# Margin comments on the Bardeen–Rickayzen–Tewordt conductivity: from heat flow to the gap

**1. At "an impure superconductor".** The model has an isotropic band with density of states $N_0$ per spin and volume and Fermi speed $v_F$, both constant near the Fermi level. The gap $\Delta(T)$ is real and isotropic, and the magnetic field is zero. A state of normal energy $\xi$, measured from the Fermi level, gives a quasiparticle with

$$E=\sqrt{\xi^2+\Delta^2},\qquad u=\sqrt{\tfrac12(1+\xi/E)},\qquad v=\sqrt{\tfrac12(1-\xi/E)} .$$

Each $E>\Delta$ thus occurs on two branches, $\xi>0$ and $\xi<0$. The quasiparticles obey a Boltzmann equation linearised in $\nabla T$. Their collisions are with dilute, static, nonmagnetic impurities, treated by the golden rule with a matrix element $V$ that depends on the scattering angle $\theta$ alone. These premises are the range of validity of Eqs. (1) to (4).

**2. At "the mean free path equals the normal one".** By time reversal, the potential contains $c^\dagger_{\mathbf k'\uparrow}c_{\mathbf k\uparrow}$ and $c^\dagger_{-\mathbf k\downarrow}c_{-\mathbf k'\downarrow}$ with the same coefficient $V$. Insert the Bogoliubov transformation

$$c_{\mathbf k\uparrow}=u\gamma_{\mathbf k\uparrow}+v\gamma^\dagger_{-\mathbf k\downarrow},\qquad c^\dagger_{-\mathbf k\downarrow}=-v\gamma_{\mathbf k\uparrow}+u\gamma^\dagger_{-\mathbf k\downarrow}.$$

The first product contributes $uu'\gamma^\dagger_{\mathbf k'\uparrow}\gamma_{\mathbf k\uparrow}$, and the second contributes $-vv'\gamma^\dagger_{\mathbf k'\uparrow}\gamma_{\mathbf k\uparrow}$ after anticommutation. Terms that create two quasiparticles need an energy of at least $2\Delta$, which a static potential cannot supply. The scattering amplitude is therefore $V(uu'-vv')$.

Energy conservation allows $\xi'=\pm\xi$. For $\xi'=-\xi$ the factors $u$ and $v$ are exchanged and the amplitude vanishes, so the quasiparticle stays on its branch. For $\xi'=\xi$ the coherence factor is $u^2-v^2=\xi/E$, and integrating $\delta(E-E')$ over that branch gives a factor $E/|\xi|$. The angular average, with its transport weight $1-\cos\theta$, is that of the normal state. The transport times $\tau_s$ and $\tau_n$ of the two states and the group velocity $\mathbf w$ then satisfy

$$\frac1{\tau_s}=\frac{\xi^2}{E^2}\,\frac{E}{|\xi|}\,\frac1{\tau_n},\qquad \mathbf w=v_F\frac{\xi}{E}\,\hat{\mathbf k},\qquad |\mathbf w|\,\tau_s=v_F\tau_n\equiv\ell . \tag{1}$$

Near the gap edge the quasiparticle slows down by the same factor by which its collision time grows.

**3. At "the driving term".** A temperature gradient makes $\Delta$, and with it $E$, depend on position, yet $d\Delta/dT$ drops out. Let $f=1/(e^{E/k_BT}+1)$ be the local equilibrium distribution. With $\hbar\dot{\mathbf r}=\nabla_{\mathbf k}E$ and $\hbar\dot{\mathbf k}=-\nabla_{\mathbf r}E$, the two terms containing $\nabla_{\mathbf r}E$ cancel in $\dot{\mathbf r}\cdot\nabla_{\mathbf r}f+\dot{\mathbf k}\cdot\nabla_{\mathbf k}f$. Equating the remainder to the collision term $-\delta f/\tau_s$ gives

$$\delta f=-\tau_s\,\frac{E}{T}\left(-\frac{\partial f}{\partial E}\right)\mathbf w\cdot\nabla T .$$

This deviation is odd in $\xi$, whereas the electric current weights both branches with the same vector $v_F\hat{\mathbf k}$. The heat flow is thus accompanied by no electric current in this model.

**4. At "the gap enters as a lower limit".** Summing $E\,\mathbf w\,\delta f$ over both spins and averaging over directions gives the electronic conductivity

$$\kappa_{es}=\frac{2N_0}{3T}\int_{-\infty}^{\infty}d\xi\,E^2w^2\tau_s\left(-\frac{\partial f}{\partial E}\right)=\frac{4N_0v_F\ell}{3T}\int_\Delta^\infty dE\,E^2\left(-\frac{\partial f}{\partial E}\right).$$

The second form uses $w^2\tau_s=|\mathbf w|\ell$ from Eq. (1) and $|\mathbf w|\,|d\xi|=v_F\,dE$ on each of the two branches. The remaining velocity has cancelled the divergent density of states at the gap edge. Put $x=E/k_BT$ and $y=\Delta/k_BT$. Since $\int_0^\infty x^2e^x(e^x+1)^{-2}dx=\pi^2/6$, the normal-state value is

$$\kappa_{en}=AT,\qquad A=\frac{2\pi^2}{9}N_0v_F\ell\,k_B^2, \tag{2}$$

and the ratio at equal temperature is the Bardeen–Rickayzen–Tewordt result

$$r(y)=\frac{\kappa_{es}}{\kappa_{en}}=\frac6{\pi^2}\int_y^\infty\frac{x^2e^x}{(e^x+1)^2}\,dx . \tag{3}$$

**5. At "exponentially small at low temperature".** Two integrations by parts, with $\mathrm{Li}_2(z)=\sum_{n\ge1}z^n/n^2$, give

$$r=\frac6{\pi^2}\left[\frac{y^2}{e^y+1}+2y\ln(1+e^{-y})-2\,\mathrm{Li}_2(-e^{-y})\right]. \tag{4}$$

Expanding the integrand of Eq. (3) in powers of $e^{-x}$ gives instead

$$r=\frac6{\pi^2}\sum_{n=1}^\infty(-1)^{n+1}e^{-ny}\left(y^2+\frac{2y}{n}+\frac2{n^2}\right).$$

The terms alternate and decrease, so the first one errs by less than the fraction $e^{-y}$ of itself. The limiting form $(6/\pi^2)y^2e^{-y}$ drops a further factor $1+2/y+2/y^2$, which approaches 1 algebraically in $y$. For small $y$ the integrand of Eq. (3) starts as $x^2/4$, so that $r=1-y^3/(2\pi^2)+O(y^5)$.

**6. At "the gap can be read from the heat conduction": the problem.** The following readings are made up for this exercise. They describe a model alloy of the kind of indium-doped tin, with $T_c$ = 3.70 K, and all results are the model's. The lattice is assumed to add a parallel conductivity $BT^3$. The gap is assumed to be removable without changing $\ell$ or $B$, so the total conductivities are

$$\kappa_n=AT+BT^3,\qquad \kappa_s=AT\,r(y)+BT^3 .$$

| Reading | State | $T$ (K) | $\kappa$ (W/(m K)) |
|---|---|---|---|
| a | normal | 1.00 | 20.2 |
| b | normal | 3.60 | 81.5 |
| 1 | superconducting | 1.00 | 1.165 |
| 2 | superconducting | 1.50 | 7.70 |
| 3 | superconducting | 2.00 | 20.8 |
| 4 | superconducting | 2.60 | 41.6 |
| 5 | superconducting | 3.20 | 65.7 |

Each conductivity has an independent Gaussian error of relative standard deviation $\varepsilon$ = 0.5 %, and the temperatures are taken as free of random error. Errors are propagated to first order. The unknowns are $A$, $B$, the five gaps and the zero-temperature gap $\Delta_0$.

**7. At "divide by the normal-state value".** Write $z=\kappa/T$ for each reading and $D=T_b^2-T_a^2$. The normal state has $z=A+BT^2$, so

$$A=\frac{T_b^2z_a-T_a^2z_b}{D},\qquad B=\frac{z_b-z_a}{D}. \tag{5}$$

Adding the independent errors in quadrature gives

$$\sigma_A=\frac{\varepsilon}{D}\sqrt{T_b^4z_a^2+T_a^4z_b^2},\qquad \sigma_B=\frac{\varepsilon}{D}\sqrt{z_a^2+z_b^2}.$$

The results are $A$ = 20.00 ± 0.11 W/(m K²) and $B$ = 0.204 ± 0.013 W/(m K⁴). By Eq. (2), the readings fix the product $N_0v_F\ell$ and leave its factors open. With the assumed values $N_0$ = 10²² eV⁻¹ cm⁻³ and $v_F$ = 10⁶ m/s, the mean free path is 766 ± 4 nm.

**8. At "solve for the gap".** Each superconducting reading gives

$$r_i=\frac{z_i-BT_i^2}{A}. \tag{6}$$

Differentiating Eq. (3) yields

$$-\frac{dr}{dy}=g(y)=\frac6{\pi^2}\frac{y^2e^y}{(e^y+1)^2},$$

which is positive for $y>0$. Hence $r$ falls monotonically from 1 to 0, and every $r_i$ between these values has one root $y_i$. Solving Eq. (4) gives $\Delta_i=y_ik_BT_i$ without any assumption about the temperature dependence of the gap.

| $T$ (K) | $r_i$ | $y_i$ | $\Delta_i$ (meV) |
|---|---|---|---|
| 1.00 | 0.0481 | 6.613 | 0.5699 |
| 1.50 | 0.2338 | 4.324 | 0.5590 |
| 2.00 | 0.4793 | 3.070 | 0.5291 |
| 2.60 | 0.7312 | 2.103 | 0.4712 |
| 3.20 | 0.9223 | 1.239 | 0.3417 |

**9. At "within the errors".** At fixed temperature $\delta y=-\delta r/g$, or

$$\frac{\delta\Delta}{\Delta}=-S\,\frac{\delta r}{r},\qquad S=\frac{r}{y\,g}.$$

The limits in comment 5 give $S\to1/y$ for large $y$ and $S\to2\pi^2/(3y^3)$ for small $y$. The inversion thus compresses a relative error in $r$ at low temperature and magnifies it without bound as the gap closes.

The error of $r_i$ has three sources. Equation (6) gives $A\,\delta r_i=\delta z_i-T_i^2\,\delta B-r_i\,\delta A$, and inserting Eq. (5) leads to

$$\delta\Delta_i=-h_i\,(\delta z_i+p_i\,\delta z_a+q_i\,\delta z_b),$$

$$h_i=\frac{k_BT_i}{A\,g(y_i)},\qquad p_i=\frac{T_i^2-r_iT_b^2}{D},\qquad q_i=\frac{r_iT_a^2-T_i^2}{D}.$$

All five gaps share the two normal-state readings, so their covariance matrix is

$$C_{ij}=\varepsilon^2h_ih_j\left(z_i^2\delta_{ij}+p_ip_jz_a^2+q_iq_jz_b^2\right),\qquad \sigma_i=\sqrt{C_{ii}}. \tag{7}$$

| $T$ (K) | $S$ | $\sigma_i$ (meV) | $\sigma_i/\Delta_i$ (%) |
|---|---|---|---|
| 1.00 | 0.204 | 0.0014 | 0.24 |
| 1.50 | 0.369 | 0.0014 | 0.26 |
| 2.00 | 0.643 | 0.0023 | 0.43 |
| 2.60 | 1.33 | 0.0043 | 0.92 |
| 3.20 | 4.58 | 0.0115 | 3.4 |

Readings of equal relative precision give a relative gap error more than ten times larger at the warmest point than at the coldest. At the coldest point, reading b supplies 65 % of the variance, more than the superconducting reading itself, because it enters through the subtracted lattice term. The two coldest gaps have a correlation coefficient of 0.41.

The linearisation can be checked at the warmest point by inverting Eq. (4) with $r_5$ raised and lowered by one standard deviation. The gap then falls by 0.0118 meV and rises by 0.0113 meV, compared with $\sigma_5$ = 0.0115 meV.

**10. At "calibration".** A common factor in all conductivities, such as an error in the sample's cross section, multiplies $z_i$, $A$ and $B$ alike. It cancels in Eq. (6) and leaves the gaps unchanged, while it passes fully into $\ell$.

A common factor $\lambda$ in all temperatures, at fixed conductivity readings, turns $z_i$ into $z_i/\lambda$, $A$ into $A/\lambda$ and $B$ into $B/\lambda^3$. Again $r_i$ and $y_i$ are unchanged. Every gap is then multiplied by $\lambda$, and $\Delta_i/k_BT_c$ is unaffected if $T_c$ is read on the same scale.

**11. At "the zero-temperature gap".** Extrapolation requires a further premise, for which we assume the shape

$$\Delta(T)=\Delta_0\,s(T),\qquad s(T)=\tanh\left(\beta\sqrt{T_c/T-1}\right),$$

with the assumed coefficient $\beta$ = 1.75. Collect the $\Delta_i$ in a column $\mathbf d$ and the $s(T_i)$ in a column $\mathbf s$. Minimising $\chi^2=(\mathbf d-\Delta_0\mathbf s)^{\mathsf T}C^{-1}(\mathbf d-\Delta_0\mathbf s)$ gives

$$\Delta_0=\frac{\mathbf s^{\mathsf T}C^{-1}\mathbf d}{\mathbf s^{\mathsf T}C^{-1}\mathbf s},\qquad \sigma_0^2=\frac1{\mathbf s^{\mathsf T}C^{-1}\mathbf s}.$$

The variance follows because $\Delta_0$ is a linear form $\mathbf m^{\mathsf T}\mathbf d$, whose variance is $\mathbf m^{\mathsf T}C\,\mathbf m$. The readings give

$\Delta_0$ = 0.5741 ± 0.0010 meV, or $\Delta_0/k_BT_c$ = 1.801 ± 0.003.

Five values and one parameter leave four degrees of freedom, for which $\chi^2$ has mean 4 and standard deviation $\sqrt8$. The minimum found, 3.2, lies within one standard deviation of that mean. Dropping the off-diagonal elements of Eq. (7) would understate the relative error of $\Delta_0$, as 0.159 % in place of 0.176 %. The quoted error is conditional on the shape: a second assumed value, $\beta$ = 1.80, gives $\Delta_0$ = 0.5733 meV.

The reduced temperature $T/T_c$ is varied in the plot, which compares the five gaps $\Delta_i$ with the fitted curve $\Delta_0\,s(T)$ for $T_c$ = 3.70 K and $\beta$ = 1.75. The points were obtained without assuming this shape, yet they follow it up to the warmest reading, where the gap has fallen to 60 % of $\Delta_0$. The coldest gap lies only 0.7 % below $\Delta_0$, so the extrapolation to zero temperature is a small correction.

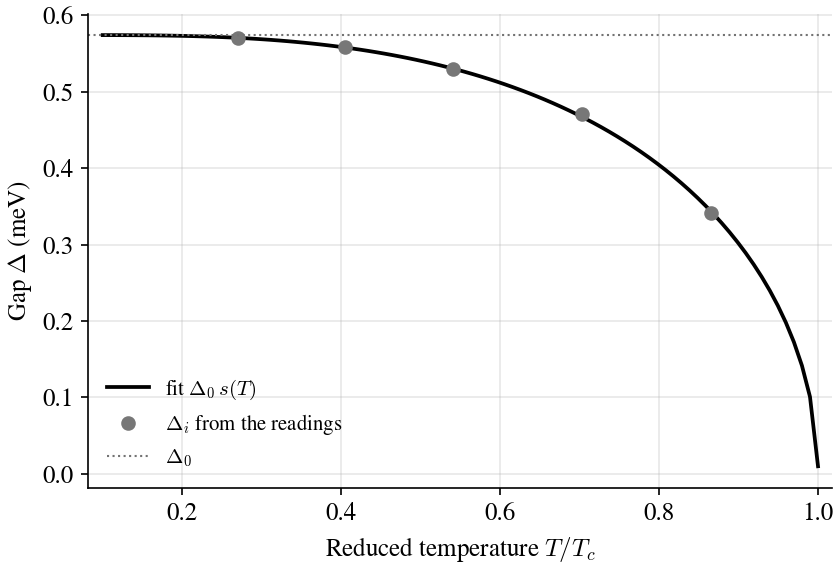

**12. At "take the ratio of the two readings".** The ratio of total conductivities is

$$\frac{\kappa_s}{\kappa_n}=r+(1-r)\frac{BT^2}{A+BT^2},$$

which exceeds $r$ for $B>0$. Since $r(y)$ decreases, identifying this ratio with $r$ underestimates the gap. Readings 1 and a, taken at the same temperature, would give 0.549 meV in place of 0.570 meV, a shift of 16 standard deviations.

Keeping the lattice subtraction but equating $r_1$ to the limiting form $(6/\pi^2)y^2e^{-y}$, on its decreasing branch $y>2$, gives 0.533 meV. This is too low by 28 standard deviations, because the omitted factor $1+2/y+2/y^2$ still equals 1.35 at $y_1$. Each of the two shortcuts therefore displaces the coldest gap by more than ten times its statistical error.